\section*{Inverted band edges at R and masses of cubic CsPbCl$_3$}

\textbf{Statement.} Let $E_s$, $E_X$ and $E_p$ be the Pb $s$, Cl $p$ and Pb $p$ energies, $\tau$ the Pb $s$--Cl $p\sigma$ hopping, and $\Delta>0$ the splitting between Pb $p$ levels with $j=3/2$ and $j=1/2$. With nearest-neighbour Pb--Cl hopping among these orbitals, and spin--orbit coupling on Pb alone, the edges at R are
\begin{equation}
E_v=\frac{E_s+E_X}{2}+\sqrt{\left(\frac{E_s-E_X}{2}\right)^2+3(2\tau)^2},\qquad
E_c=E_p-\frac{2\Delta}{3}.
\end{equation}
The valence edge is $s$-like and the conduction edge $p$-like, provided $E_g=E_c-E_v>0$.

Let $S$ be the valence-edge function, $Z$ the $p_z$-like one, and $E_P=(2/m_0)|\langle S|p_z|Z\rangle|^2$. If $\mathbf k\cdot\mathbf p$ coupling acts between $S$ and the $p$ triplet alone, then
\begin{equation}
\frac{m_0}{m_e}=1+\frac{E_P}{3E_g},\qquad
\frac{m_0}{m_h}=-1+\frac{E_P}{3}\left[\frac1{E_g}+\frac2{E_g+\Delta}\right].
\end{equation}
Here $m_h$ is minus the valence-band mass.

\textbf{Proof: edges.} Pb sits at the origin, with Cl at distance $a/2$ along each axis. The hoppings from $s$ to the $p\sigma$ orbitals on opposite sides have opposite signs, so at $k_i=\pi/a$ each axis gives
\begin{equation}
\tau\left(e^{i\pi/2}-e^{-i\pi/2}\right)=2i\tau.
\end{equation}
One normalised combination of the three $p\sigma$ orbitals takes the whole coupling, of squared size $3(2\tau)^2$. The two-function model is therefore
\begin{equation}
(E-E_s)(E-E_X)=3(2\tau)^2,
\end{equation}
whose upper, antibonding root is $E_v$. Pb $p$--Cl $p$ hoppings have equal signs on opposite sides and cancel, since $2\cos(\pi/2)=0$. The other eight Cl $p$ states stay at $E_X<E_v$. The ionic count Cs$^+$Pb$^{2+}$Cl$^-_3$ fills the $s$ and nine Cl $p$ states. Spin--orbit coupling shifts Pb $p$ by $+\Delta/3$ for $j=3/2$ and by $-2\Delta/3$ for $j=1/2$.

\textbf{Proof: masses.} Let $\mathbf q$ be the wave vector measured from R and $w=\frac{1}{2}\hbar^2q^2/m_0$. The $s$--$p$ model is isotropic, so take $\mathbf q$ along $z$. For $m_j=1/2$ three functions suffice: $S\!\uparrow$, $Z\!\uparrow$ and the $m_l=1$ function with spin down. With suitable phases and energies measured from $E_v$, $H=w+M$, where
\begin{equation}
M=\begin{pmatrix}0&\sqrt{E_Pw}&0\\ \sqrt{E_Pw}&E_g+\frac{2\Delta}{3}&\frac{\sqrt2\Delta}{3}\\0&\frac{\sqrt2\Delta}{3}&E_g+\frac{\Delta}{3}\end{pmatrix}.
\end{equation}
Its eigenvalues $\lambda$ obey the closed form
\begin{equation}
w=\frac{\lambda(\lambda-E_g)(\lambda-E_g-\Delta)}{E_P(\lambda-E_g-\Delta/3)}.
\end{equation}
The slope $1+d\lambda/dw$ is $m_0/m_e$ at $\lambda=E_g$ and $-m_0/m_h$ at $\lambda=0$, which gives the stated masses.

\textbf{General statement.} Let $n$ be an edge with Kramers degeneracy alone and an isotropic mass $m_n$, at a wave vector where the states have definite parity. With the spin--orbit term in the velocity operator neglected, second-order perturbation theory gives, for $l$ outside the doublet of $n$,
\begin{equation}
\frac{m_0}{m_n}=1+2\sum_{l}\frac{|\langle n|p_z|l\rangle|^2}{m_0(E_n-E_l)}.
\end{equation}
The $j=1/2$ and $j=3/2$ states carry $1/3$ and $2/3$ of $E_P$, so the sum reproduces both masses.

\textbf{Numbers.} Assumed model parameters are $E_s=-7$, $E_X=-3$, $E_p=3$, $\tau=1$, $\Delta=1.5$ and $E_P=20$, all in eV. They give $E_v=-1.00$ eV, $E_c=2.00$ eV and $E_g=3.00$ eV.

\begin{center}
\begin{tabular}{lcc}
 & $m_0/m_e$ & $m_0/m_h$\\
Formula & $3.22$ & $4.19$\\
Diagonalisation, $w=0.01$ meV & $3.22$ & $4.19$
\end{tabular}
\end{center}

Thus $m_e=0.310\,m_0$ and $m_h=0.239\,m_0$ in the model. Subtracting the two mass formulas gives
\begin{equation}
\frac{m_0}{m_h}-\frac{m_0}{m_e}=2\left[\frac{E_P}{3(E_g+\Delta)}-1\right],
\end{equation}
so, with both masses positive, the hole is the lighter carrier when $E_P>3(E_g+\Delta)$, as it is here.

$E_P$ is varied in the plot of the two masses from the formulas, with $E_g=3.00$ eV and $\Delta=1.5$ eV held fixed. Both masses fall as $E_P$ grows, the hole mass more steeply, and the curves cross at $E_P=3(E_g+\Delta)=13.5$ eV. The hole is the heavier carrier to the left of the crossing and the lighter one to the right.

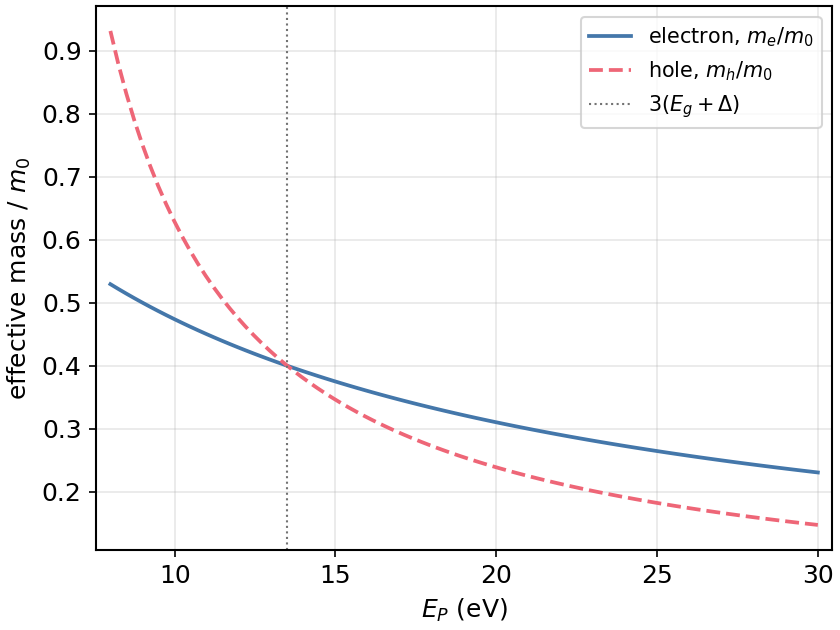

